# Differential switching point of a shunted pnpn path

Dear colleague,

The voltage across a latch-up path turns over when the two transistors return enough of each small current increment to the junction between them. The criterion below follows from current balance at two nodes. It uses differential gains and differential emitter resistances, and it also shows how the conductance of the middle junction shifts the turning point.

## Premises and conventions

The positive rail connects to a p⁺ emitter in an n-well and, through the resistance $R_w$, to the well itself. The grounded rail connects to an n⁺ emitter in the p-substrate and, through $R_s$, to the substrate itself. The well is the base of the pnp transistor and the collector of the npn transistor; the substrate is the base of the npn and the collector of the pnp.

I assume static currents, a fixed temperature $T$, and one lumped node each for well and substrate. All currents below are positive in the direction from the positive rail to ground, and $q>0$ is the elementary charge.

- $V_p$ and $V_n$ are the forward voltages of the pnp and npn emitter junctions. They are also the voltages across $R_w$ and $R_s$.
- $V_J$ is the reverse voltage of the well–substrate junction, so the terminal voltage is
$$V=V_p+V_J+V_n .$$
- Each emitter current follows $I_E=I_S\,e^{qV_B/kT}$, where $V_B$ is the forward voltage of that emitter junction and $I_S$ is constant.
- The collector currents $I_{Cn}$ and $I_{Cp}$ depend on their respective emitter currents and on $V_J$. A further current $I_J(V_J)$ crosses the middle junction through leakage and carrier generation.

## Current balance

The terminal current $I$ divides at each rail between an emitter and its shunt:
$$I=I_{Ep}+\frac{V_p}{R_w}=I_{En}+\frac{V_n}{R_s}. \tag{1}$$

At the well node, the shunt current and the pnp base current flow in, while the npn collector current and the junction current flow out:
$$\frac{V_p}{R_w}+(I_{Ep}-I_{Cp})=I_{Cn}+I_J .$$
With (1), this becomes
$$I=I_{Cn}+I_{Cp}+I_J . \tag{2}$$
The balance at the substrate node is $I_{Cp}+I_J=V_n/R_s+(I_{En}-I_{Cn})$, which gives (2) again.

## Response to a small current increment

Define the small-signal gains and the conductance of the middle junction by
$$\alpha_n=\left.\frac{\partial I_{Cn}}{\partial I_{En}}\right|_{V_J},\qquad
\alpha_p=\left.\frac{\partial I_{Cp}}{\partial I_{Ep}}\right|_{V_J},\qquad
g=\left.\frac{\partial(I_{Cn}+I_{Cp}+I_J)}{\partial V_J}\right|_{I_{En},I_{Ep}} ,$$
with $g>0$. The gains are slopes. If a collector current is written as $I_C=\bar\alpha(I_E)I_E$ at fixed $V_J$, the product rule gives $\alpha=\bar\alpha+I_E\,d\bar\alpha/dI_E$. The ratio $\bar\alpha$ may therefore replace $\alpha$ where its derivative vanishes.

The emitter law gives the differential resistance
$$r_e=\frac{dV_B}{dI_E}=\frac{kT}{qI_E}. \tag{3}$$

Differentiating the npn part of (1) gives $dI=dI_{En}(1+r_{en}/R_s)$. The pnp part has the same form, so
$$dI_{En}=\frac{R_s}{R_s+r_{en}}\,dI,\qquad
dI_{Ep}=\frac{R_w}{R_w+r_{ep}}\,dI. \tag{4}$$

Differentiating (2) gives $dI=\alpha_n\,dI_{En}+\alpha_p\,dI_{Ep}+g\,dV_J$. Insert (4) and define the returned fraction
$$S=\frac{\alpha_nR_s}{R_s+r_{en}}+\frac{\alpha_pR_w}{R_w+r_{ep}} .$$
Then
$$\frac{dV_J}{dI}=\frac{1-S}{g}. \tag{5}$$

The two emitter junctions contribute $dV_n=r_{en}\,dI_{En}$ and $dV_p=r_{ep}\,dI_{Ep}$. With (4), their sum is $P\,dI$, where
$$P=\frac{R_sr_{en}}{R_s+r_{en}}+\frac{R_wr_{ep}}{R_w+r_{ep}} .$$
Adding this to (5) gives the differential resistance at the terminals:
$$\frac{dV}{dI}=\frac{1-S}{g}+P. \tag{6}$$

## The turning condition

Setting (6) to zero yields
$$\boxed{\frac{\alpha_nR_s}{R_s+r_{en}}+\frac{\alpha_pR_w}{R_w+r_{ep}}=1+gP} \tag{7}$$

The voltage of the middle junction is stationary at $S=1$. There $dV/dI=P>0$, so the terminal voltage is still rising with current.

Each term of $P$ is a parallel resistance and is smaller than its shunt. Hence $0<gP<g(R_s+R_w)$. In the limit $g(R_s+R_w)\to0$, the terminal condition becomes
$$\frac{\alpha_nR_s}{R_s+r_{en}}+\frac{\alpha_pR_w}{R_w+r_{ep}}=1 . \tag{8}$$

For positive gains, both resistance fractions in $S$ are below one, so $S<\alpha_n+\alpha_p$. A turning point therefore requires $\alpha_n+\alpha_p>1$. 

## A symmetric pair

Let the two transistors have the same $I_S$ and the same $\alpha$, and let $R_s=R_w=R$. The function $I_Se^{qV_B/kT}+V_B/R$ increases strictly with $V_B$. Since both branches in (1) carry the same $I$, it follows that $V_n=V_p=V_B$ and $I_{En}=I_{Ep}=I_E$.

Equation (7) becomes
$$\frac{2\alpha R}{R+r_e}=1+\frac{2gRr_e}{R+r_e}.$$
Multiply by $R+r_e$ and collect the terms in $r_e$:
$$(2\alpha-1)R=(1+2gR)r_e .$$
With (3), the emitter current at the switching point is
$$\boxed{I_E=\frac{kT}{q(2\alpha-1)}\left(\frac1R+2g\right)},\qquad \alpha>\tfrac12. \tag{9}$$
Here $\alpha$ and $g$ are the values at the turning point. For $g\to0$, (9) reduces to
$$I_E=\frac{kT}{qR(2\alpha-1)} . \tag{10}$$

To identify the kind of turning point, put the symmetric values into (6):
$$\frac{dV}{dI}=\frac{(1+2gR)r_e-(2\alpha-1)R}{g(R+r_e)} . \tag{11}$$
For constant $\alpha$ and $g$, the numerator falls as $I_E$ rises, because $r_e=kT/(qI_E)$. The denominator stays positive. The slope thus changes from positive to negative at (9), and the terminal voltage has a maximum there.

The current in (9) belongs to one emitter. The terminal current also includes the shunt:
$$I=I_E+\frac{V_B}{R},\qquad V_B=\frac{kT}{q}\ln\frac{I_E}{I_S}. \tag{12}$$

## Illustration: an epitaxial wafer

Consider a model path in an epitaxial wafer at 300 K with a substrate shunt of 10 Ω. I assume a well shunt of 10 Ω, a constant gain $\alpha=$ 0.8 for both transistors, and $I_S=$ 10⁻¹⁵ A for both emitters. The middle junction is assumed to carry $I_J=I_0+gV_J$, with a constant generation current $I_0=$ 70 mA acting as the trigger and $g=$ 0.001 Ω⁻¹. The collector currents are $\alpha I_E$ and do not depend on $V_J$.

Equation (9) gives $I_E=$ 4.39 mA per emitter. The limit (10) gives 4.31 mA, which is where $V_J$ alone reaches its maximum. At the terminal turning point $r_e=$ 5.88 Ω, and both sides of (7) equal 1.0074.

From (12), $V_B=$ 0.753 V. Each shunt carries 75.3 mA, and the terminal current is 79.7 mA. The shunt current exceeds the emitter current, so a measured terminal current must not be inserted for $I_E$ in (9).

The current balance (2) now fixes the junction voltage:
$$V_J=\frac{I-2\alpha I_E-I_0}{g}.$$
It is 2.62 V, and the terminal voltage $V=2V_B+V_J$ is 4.13 V. Repeating the calculation at half and at twice the switching emitter current, with the same $I_0$, gives:

| Emitter current (mA) | Terminal current (mA) | Terminal voltage (V) |
|---:|---:|---:|
| 2.20 | 75.7 | 3.62 |
| 4.39 | 79.7 | 4.13 |
| 8.79 | 85.8 | 3.32 |

The terminal current rises down the table, while the voltage first rises and then falls. For this model path, the differential switching point lies at 79.7 mA and 4.13 V.

Which part of the terminal voltage turns over as the current rises? The plot shows $V$ and $V_J$ against the terminal current for the same model path, with both shunts at 10 Ω, $\alpha=$ 0.8, $g=$ 0.001 Ω⁻¹ and $I_0=$ 70 mA held fixed. The middle junction supplies the rise and fall, while the gap between the curves, $2V_B$, widens only slightly.

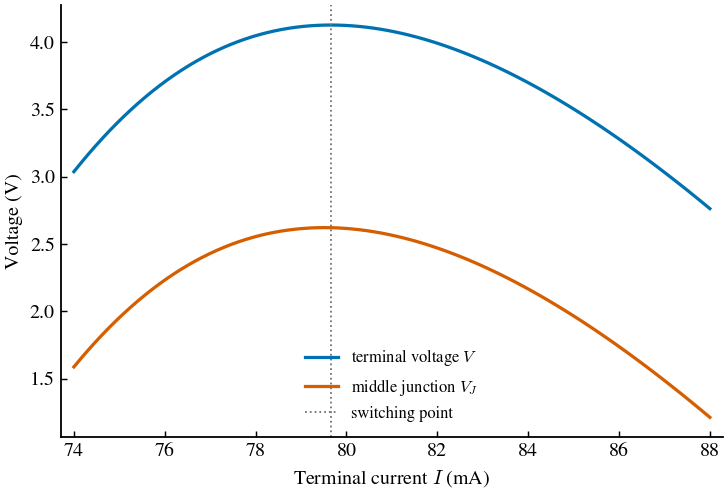

